## Soret separation of Bi in a Sn solder joint

### Problem

A flat solder joint of Sn holds a small amount of Bi in solid solution. Its cold face, at $z=0$, is kept at $T_c$ = 390 K and its hot face, at $z=L$, at $T_h$ = 410 K. The temperature rises linearly between them. No current flows and the stress is uniform, so there is neither electromigration nor a stress force; any effect of the thermoelectric field is included in the heat of transport $Q^*$. Both faces are impermeable to Bi.

The joint is treated as a one-dimensional model with these premises:

- Bi obeys the dilute-solution law up to its solubility limit, and vacancies are in local equilibrium.
- The lattice is at rest relative to the faces.
- The number of lattice sites per volume, $N$, is uniform. The Bi concentration is $c=NX$, where $X$ is the atomic fraction.
- The heat of transport of Bi is constant, with the assumed value $Q^*$ = 0.20 eV.
- The solubility limit has the assumed value $X_s$ = 3.0 at.% at every temperature in the joint.
- The mean Bi content is $\bar X$ = 1.0 at.%.

For the steady state, find

**(a)** the ratio $X_c/X_h$ of the Bi contents at the cold and hot faces;

**(b)** the two contents $X_c$ and $X_h$;

**(c)** whether the Bi stays within its solubility limit, and the largest mean content for which it does so at the given face temperatures;

**(d)** the highest hot-face temperature for which $X_c/X_h$ does not exceed 1.20, with the cold face kept at 390 K.

### Solution

#### (a) Ratio of the end contents

**Flux law.** Let $J$ be the Bi flux relative to the lattice, positive toward the hot face, $D>0$ the diffusivity and $k$ the Boltzmann constant. The heat of transport is defined by

$$J=\frac{Dc}{kT}\left[-\left(\frac{\partial\mu}{\partial z}\right)_T-\frac{Q^*}{T}\frac{dT}{dz}\right].$$

The subscript $T$ means that only the composition part of the gradient of the chemical potential $\mu$ is taken. In this convention a positive $Q^*$ drives Bi toward lower temperature.

For a dilute solution the composition part of $\mu$ is $kT\ln X$. With uniform $N$, its gradient at fixed $T$ is $(kT/c)\,dc/dz$. Hence

$$J=-D\left(\frac{dc}{dz}+\frac{Q^*c}{kT^2}\frac{dT}{dz}\right).$$

**Zero flux.** In the steady state $c$ does not change with time, so conservation of Bi gives $dJ/dz=0$. Since $J=0$ at the impermeable faces, $J=0$ throughout the joint. The factor $D$ then drops out, even if it depends on temperature:

$$\frac{d\ln c}{dT}=-\frac{Q^*}{kT^2}.$$

Integration from $T_c$ to $T$, with $\theta=Q^*/k$ and $c/c_c=X/X_c$, gives

$$X(T)=X_c\exp\left[\theta\left(\frac1T-\frac1{T_c}\right)\right].$$

Setting $T=T_h$ and inverting the ratio gives the required formula:

$$\boxed{\frac{X_c}{X_h}=\exp\left[\frac{Q^*}{k}\left(\frac1{T_c}-\frac1{T_h}\right)\right]}$$

Because $T_c<T_h$, the bracket is positive, and a positive $Q^*$ enriches the cold face.

**Numbers.**

- $\theta=Q^*/k$ = (200 meV)/(0.086173 meV/K) = 2320.9 K
- $1/T_c-1/T_h$ = 1.251 × 10⁻⁴ K⁻¹
- The exponent is the product of these two values, 0.2903, in which the units K and K⁻¹ cancel.

Therefore **$X_c/X_h$ = 1.337**.

#### (b) Contents at the two faces

The ratio fixes the shape of the profile, and conservation of Bi fixes its height. With uniform $N$, the mean of $X$ over the thickness must equal $\bar X$. Since $T$ is linear in $z$, $dz/L=dT/(T_h-T_c)$, and

$$\bar X=\frac1L\int_0^L X\,dz=mX_c,\qquad
m=\frac{1}{T_h-T_c}\int_{T_c}^{T_h}\exp\left[\theta\left(\frac1T-\frac1{T_c}\right)\right]dT.$$

The exponential integral $\mathrm{Ei}(u)$ has the derivative $e^u/u$. Define

$$G(T)=T e^{\theta/T}-\theta\,\mathrm{Ei}(\theta/T).$$

Differentiation gives

$$\frac{dG}{dT}=e^{\theta/T}-\frac{\theta}{T}e^{\theta/T}+\frac{\theta}{T}e^{\theta/T}=e^{\theta/T},$$

so that

$$m=\frac{G(T_h)-G(T_c)}{(T_h-T_c)\,e^{\theta/T_c}}.$$

**Numbers.**

- $G(T_h)-G(T_c)$ = 6652.3 K
- $T_h-T_c$ = 20 K
- $e^{\theta/T_c}$ = 384.15

The kelvins cancel, and $m$ = 0.8658. The end contents are

- **$X_c=\bar X/m$ = 1.155 at.%**
- **$X_h=X_c/(X_c/X_h)$ = 0.8640 at.%**

The mean lies between these two values, as it must for a profile that falls steadily from the cold face to the hot face. The thickness $L$ has cancelled, so the end contents depend on the face temperatures but not on the thickness.

#### (c) Solubility limit

For $Q^*>0$, $dX/dT=-\theta X/T^2$ is negative. The largest Bi content is therefore at the cold face, and the condition for the whole joint is $X_c\le X_s$. Here $X_c$ = 1.155 at.% is below $X_s$ = 3.0 at.%, so **the Bi stays within its solubility limit**.

The factor $m$ does not depend on the mean content. Putting $X_c=X_s$ in $\bar X=mX_c$ gives the largest permitted mean:

$$\bar X_{\max}=mX_s.$$

Its value is 0.8658 × 3.0 at.% = **2.598 at.%**. This is lower than $X_s$ because the cold face reaches the limit before the mean does.

#### (d) Highest hot-face temperature

Let $r$ = 1.20 be the permitted ratio. At fixed $T_c$ the ratio $X_c/X_h$ increases with $T_h$, so the highest temperature is reached when the ratio equals $r$. Taking the logarithm of the boxed formula and solving for $T_h$ gives

$$\frac1{T_{h,\max}}=\frac1{T_c}-\frac{k}{Q^*}\ln r
\quad\Longrightarrow\quad
T_{h,\max}=\frac{T_c}{1-(T_c/\theta)\ln r}.$$

With $(T_c/\theta)\ln r$ = 0.03064, which is dimensionless, **$T_{h,\max}$ = 402.3 K**. The permitted temperature difference across the joint is 12.3 K.

The ratio $X_c/X_h$ rises faster with the hot-face temperature when $Q^*$ is larger, so the permitted ratio $r$ is reached at a lower $T_h$. The curves show the boxed formula for the assumed $Q^*$ = 0.20 eV and, for comparison, for 0.10 eV and 0.30 eV, all with the cold face held at 390 K. The marked temperature is $T_{h,\max}$ for the assumed $Q^*$, where its curve meets the line at $r$.

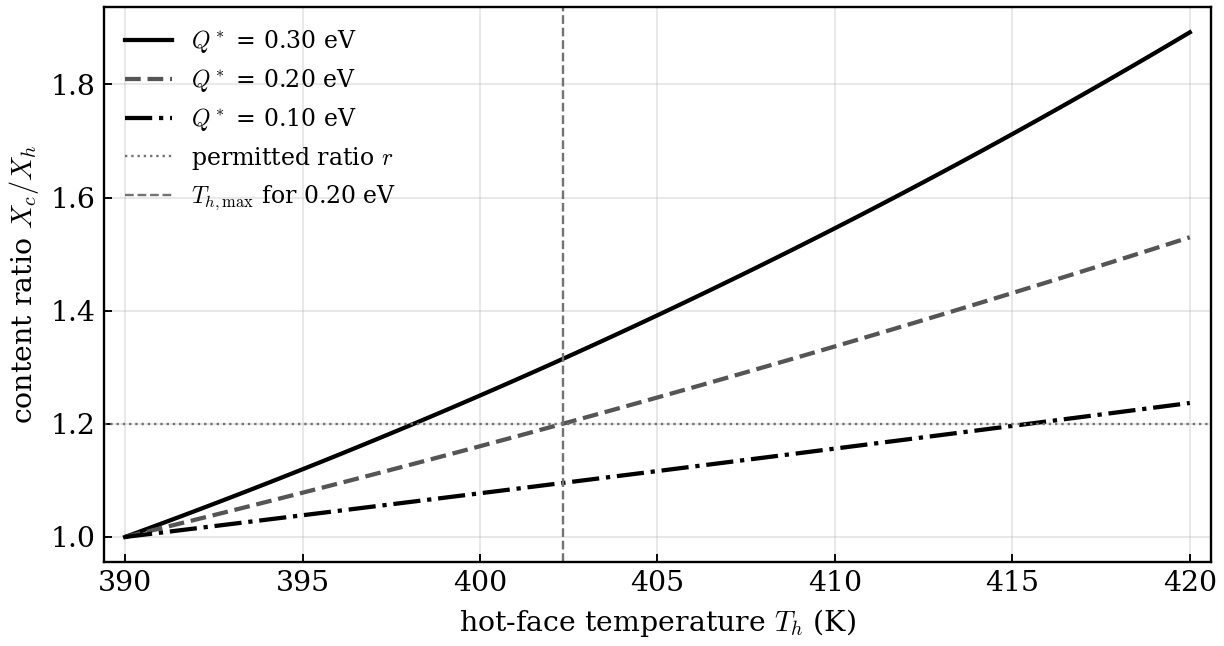

### Results for the model joint

| Quantity | Value |
|---|---|
| $X_c/X_h$ | 1.337 |
| $X_c$ | 1.155 at.% |
| $X_h$ | 0.8640 at.% |
| $\bar X_{\max}$ | 2.598 at.% |
| $T_{h,\max}$ | 402.3 K |

These values follow from the assumed $Q^*$ and $X_s$ and belong to the model joint.